# Pelgrom scaling with the number of fins or sheets

## Statement

A transistor consists of $n$ equal fins, sheets or wires in parallel. Each has gated perimeter $P$ and gate length $L$, so the total gated area is $nPL$. Let the local threshold voltage fluctuate over this area with a short correlation length, without correlation between different sheets or different devices, and let the device threshold be the area average of the local one. Then the difference $\Delta V_T$ between the thresholds of two nominally identical devices has the standard deviation

$$\sigma_{\Delta}=\frac{A_{VT}}{\sqrt{nPL}},$$

and the threshold of each device has the standard deviation

$$\sigma_{V}=\frac{\sigma_\Delta}{\sqrt2}=\frac{A_{VT}}{\sqrt{2nPL}}.$$

The coefficient $A_{VT}$ is defined here by the **pair difference**. It follows from the covariance $c$ of the local threshold:

$$A_{VT}=\sqrt{2K},\qquad K=\int_{-\infty}^{\infty}\!\!\int_{-\infty}^{\infty}c(s,z)\,ds\,dz .$$

Both formulas are the leading order for correlation lengths small against $P$ and $L$. At finite size the variances carry a common factor $1+\varepsilon$, with

$$|\varepsilon|\le \frac{2\ell_s}{P}+\frac{\ell_z}{L},$$

$$\ell_s=\frac1K\iint |s|\,|c|\,ds\,dz,\qquad \ell_z=\frac1K\iint |z|\,|c|\,ds\,dz .$$

## Premises and conventions

**Coordinates.** The gated surface of each sheet is unrolled into a strip. The coordinate $s$ runs along the perimeter and $z$ along the channel, with $0\le s\le P$ and $0\le z\le L$. For a gate-all-around wire or sheet the perimeter is closed, so $s=0$ and $s=P$ are the same line. For a fin gated on its top and two side walls, the perimeter is open.

**Local threshold.** On sheet $i$ the local threshold is $V_0+u_i(s,z)$. The constant $V_0$ is common to all sheets and devices, and $u_i$ has zero mean.

**Covariance.** Within one sheet,

$$\langle u_i(s,z)\,u_i(s',z')\rangle=c(s-s',z-z').$$

The function $c$ is continuous, even in each argument, and the same for all sizes considered. On a closed perimeter, $s-s'$ is replaced by the shorter separation around the ring, so that $|s-s'|\le P/2$. The integral $K$ is positive, and the integrals in $\ell_s$ and $\ell_z$ are finite.

**Independence.** Fluctuations on different sheets are uncorrelated, whether the sheets belong to the same device or to the two members of a pair.

**Linear averaging.** The device threshold is

$$V_T=V_0+\frac1n\sum_{i=1}^{n}m_i,\qquad m_i=\frac1{PL}\int_0^P\!\!ds\int_0^L\!\!dz\;u_i(s,z).$$

No premise is made about the shape of the probability distribution; the proof uses means and covariances.

## Proof

### Step 1: variance of one sheet as a double surface integral

Since $u_i$ has zero mean, so has $m_i$. Squaring $m_i$ and taking the expectation gives

$$\langle m_i^2\rangle=\frac1{(PL)^2}\int_0^P\!\!ds\int_0^P\!\!ds'\int_0^L\!\!dz\int_0^L\!\!dz'\;c(s-s',z-z').$$

Expectation and integration may be exchanged because the surface is finite and, by the Cauchy–Schwarz inequality, $\langle|u_iu_i'|\rangle\le c(0,0)$.

### Step 2: reduction to separations

Along the channel, the integrand depends on $z$ and $z'$ through their difference $\zeta=z-z'$. For a given $\zeta$ with $|\zeta|\le L$, the positions $z'$ that keep both points inside the channel fill a length $L-|\zeta|$. Hence, for any continuous even function $f$,

$$\int_0^L\!\!dz\int_0^L\!\!dz'\,f(z-z')=L\int_{-\infty}^{\infty}w_L(\zeta)f(\zeta)\,d\zeta,$$

$$w_L(\zeta)=\max\left(0,\,1-\frac{|\zeta|}{L}\right).$$

Around a closed perimeter there is no edge. For each fixed $s'$, the point $s$ visits every separation between $-P/2$ and $P/2$ once. The inner integral is therefore the same for all $s'$, and the outer one supplies a factor $P$. The corresponding weight is

$$w_P(s)=1\ \text{ for }|s|\le P/2,\qquad w_P(s)=0\ \text{ otherwise}.$$

An open perimeter has two edges, like the channel, and its weight is $w_P(s)=\max(0,1-|s|/P)$.

In both cases the two factors $P$ and $L$ cancel one power of the area in the denominator:

$$\langle m_i^2\rangle=\frac{K_{PL}}{PL},\qquad K_{PL}=\iint w_P(s)\,w_L(z)\,c(s,z)\,ds\,dz .$$

### Step 3: short correlation length

It remains to compare $K_{PL}$ with $K$. Both weights lie between 0 and 1, so

$$1-w_Pw_L=(1-w_P)+w_P(1-w_L)\le(1-w_P)+(1-w_L).$$

For the channel, $1-w_L=\min(1,|z|/L)\le|z|/L$. For the closed perimeter, $1-w_P$ is zero up to $|s|=P/2$ and one beyond, where $2|s|/P>1$; hence $1-w_P\le2|s|/P$. For the open perimeter, $1-w_P\le|s|/P$, which is covered by the same bound. Therefore

$$|K-K_{PL}|\le\iint\left(\frac{2|s|}{P}+\frac{|z|}{L}\right)|c|\,ds\,dz
=K\left(\frac{2\ell_s}{P}+\frac{\ell_z}{L}\right).$$

Writing $K_{PL}=K(1+\varepsilon)$ gives the bound in the statement. When $\ell_s/P$ and $\ell_z/L$ tend to zero, $\varepsilon$ tends to zero and

$$\langle m_i^2\rangle\to\frac{K}{PL}.$$

The standard deviation contains $\sqrt{1+\varepsilon}$. Because

$$|\sqrt{1+\varepsilon}-1|=\frac{|\varepsilon|}{\sqrt{1+\varepsilon}+1}\le|\varepsilon|,$$

its relative deviation obeys the same bound.

### Step 4: $n$ sheets in one device

The variance of the average over sheets is

$$\sigma_V^2=\frac1{n^2}\sum_{i=1}^{n}\sum_{j=1}^{n}\langle m_im_j\rangle .$$

Terms with $i\ne j$ vanish by independence. The $n$ remaining terms are equal, so

$$\sigma_V^2=\frac{n}{n^2}\,\frac{K_{PL}}{PL}=\frac{K(1+\varepsilon)}{nPL}.$$

The factor $\varepsilon$ does not depend on $n$: adding sheets changes neither the perimeter nor the length of any one of them.

### Step 5: the pair

Let $V_T^{(1)}$ and $V_T^{(2)}$ be the thresholds of the two devices. Their means are both $V_0$, so $\Delta V_T=V_T^{(1)}-V_T^{(2)}$ has zero mean. Its variance is

$$\sigma_\Delta^2=\sigma_V^2+\sigma_V^2-2\,\mathrm{Cov}\!\left(V_T^{(1)},V_T^{(2)}\right)=2\sigma_V^2,$$

since the covariance between devices vanishes. Insertion of Step 4 gives

$$\sigma_\Delta^2=\frac{2K(1+\varepsilon)}{nPL}=\frac{A_{VT}^2}{nPL}(1+\varepsilon).$$

At leading order this is the stated law. The ratio $\sigma_V=\sigma_\Delta/\sqrt2$ holds at finite $\varepsilon$ as well, because the factor $1+\varepsilon$ is common to both variances. $\blacksquare$

## Consequences

**Number of sheets for a target.** At leading order, the requirement $\sigma_\Delta\le\sigma_{\max}$ is equivalent to

$$n\ge\frac{A_{VT}^2}{PL\,\sigma_{\max}^2}.$$

Halving the spread at fixed $P$ and $L$ takes four times as many sheets.

**Unequal perimeters.** Let the sheets have perimeters $P_i$ and a common length $L$, and let the device threshold remain the average over total area. Sheet $i$ then has weight $P_i/\sum_jP_j$ and leading variance $K/(P_iL)$, so

$$\sigma_V^2=\frac{\sum_iP_i^2\,K/(P_iL)}{\left(\sum_jP_j\right)^2}=\frac{K}{L\sum_iP_i}.$$

The product $nP$ is replaced by the summed perimeter.

**Correlated sheets.** Suppose instead that the averages $m_i$ and $m_j$ of any two sheets in one device have correlation coefficient $r$, with $0\le r\le1$. The double sum of Step 4 has $n$ diagonal terms and $n(n-1)$ equal off-diagonal terms. Hence

$$\sigma_V^2=\frac{K_{PL}}{PL}\,\frac{1+(n-1)r}{n}.$$

For $r>0$ this tends to $rK_{PL}/(PL)$ as $n$ grows, not to zero. The factor $1/\sqrt n$ in the spread thus rests on the independence of the sheets.

**Correlated devices.** If the two members of a pair have threshold correlation $\rho$, Step 5 gives $\sigma_\Delta^2=2\sigma_V^2(1-\rho)$. The factor $\sqrt2$ between pair and device corresponds to $\rho=0$.

## Exponential covariance on a gate-all-around wire

A concrete covariance makes $A_{VT}$ and $\varepsilon$ explicit. Take

$$c(s,z)=\sigma_0^2\,e^{-|s|/\lambda}e^{-|z|/\lambda},$$

where $\sigma_0$ is the standard deviation of the local threshold at a point and $\lambda$ is the correlation length.

**Admissibility.** A covariance on a ring must have non-negative Fourier coefficients. For integer $k$, integration over one turn gives

$$\int_{-P/2}^{P/2}e^{-|s|/\lambda}\cos\frac{2\pi ks}{P}\,ds
=\frac{2\lambda\left[1-(-1)^ke^{-P/(2\lambda)}\right]}{1+(2\pi k\lambda/P)^2}>0 .$$

The axial factor has the positive Fourier transform $2\lambda/(1+q^2\lambda^2)$ at wave number $q$. The product is therefore a valid covariance on the wire surface.

**Coefficient.** Each one-dimensional integral over the full line equals $2\lambda$, so

$$K=4\sigma_0^2\lambda^2,\qquad A_{VT}=2\sqrt2\,\sigma_0\lambda .$$

Also $\int|s|e^{-|s|/\lambda}ds=2\lambda^2$, which gives $\ell_s=\ell_z=\lambda$.

**Finite size.** The closed perimeter contributes

$$\int_{-P/2}^{P/2}e^{-|s|/\lambda}ds=2\lambda\left(1-e^{-P/(2\lambda)}\right).$$

The channel contributes

$$2\int_0^L\left(1-\frac zL\right)e^{-z/\lambda}dz
=2\lambda\left[1-\frac{\lambda}{L}\left(1-e^{-L/\lambda}\right)\right].$$

Dividing the product by $4\lambda^2$ yields

$$1+\varepsilon=\left(1-e^{-P/(2\lambda)}\right)\left[1-\frac{\lambda}{L}\left(1-e^{-L/\lambda}\right)\right].$$

Both factors lie between 0 and 1, the second because $0<1-e^{-x}<x$ for $x>0$. For this covariance the leading law therefore overestimates the spread at every finite size.

## Numerical illustration: a single silicon nanowire

Consider a model gate-all-around silicon nanowire with circular cross-section, diameter $d=$ 8 nm and gate length $L=$ 20 nm. There is one wire per device, so $n=1$. The local threshold has the exponential covariance above, with an assumed point standard deviation $\sigma_0=$ 0.2 V and an assumed correlation length $\lambda=$ 1 nm. The resulting spreads are those of this model.

The gated perimeter is $P=\pi d=$ 25.1 nm and the gated area is $PL=$ 503 nm². The coefficient is

$A_{VT}=2\sqrt2\,\sigma_0\lambda=$ 0.566 V nm.

The same number applies in mV µm, since 1 V nm = 1 mV µm. The leading law gives

| Quantity | Formula for $n=1$ | Value |
|---|---|---|
| Pair difference | $\sigma_\Delta=A_{VT}/\sqrt{PL}$ | 25.2 mV |
| One device | $\sigma_V=A_{VT}/\sqrt{2PL}$ | 17.8 mV |

The finite-size factor of the variance is $1+\varepsilon=$ 0.950. Its distance from one, 0.0500, lies within the general bound $2\lambda/P+\lambda/L=$ 0.130. Multiplying both spreads by $\sqrt{1+\varepsilon}$ gives 24.6 mV for the pair and 17.4 mV for one nanowire transistor.

The plot below shows the pair spread $\sigma_\Delta$ of this model against the correlation length $\lambda$, from the leading law and with the factor $\sqrt{1+\varepsilon}$, at fixed $n=1$, $d=$ 8 nm, $L=$ 20 nm and $\sigma_0=$ 0.2 V. The two curves merge where $\lambda$ is small against $P$ and $L$. At large $\lambda$ the leading law keeps rising in proportion to $\lambda$, while the full result levels off towards $\sqrt2\,\sigma_0=$ 283 mV.

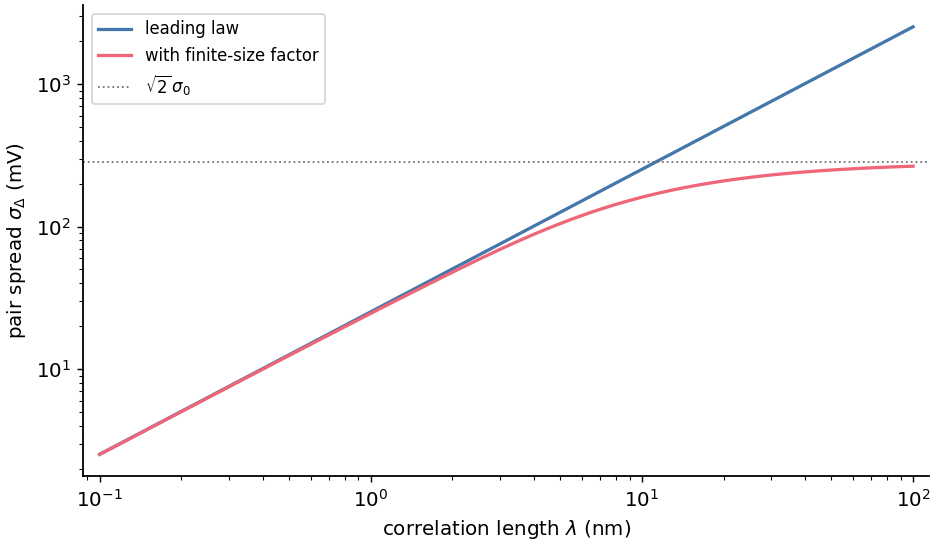

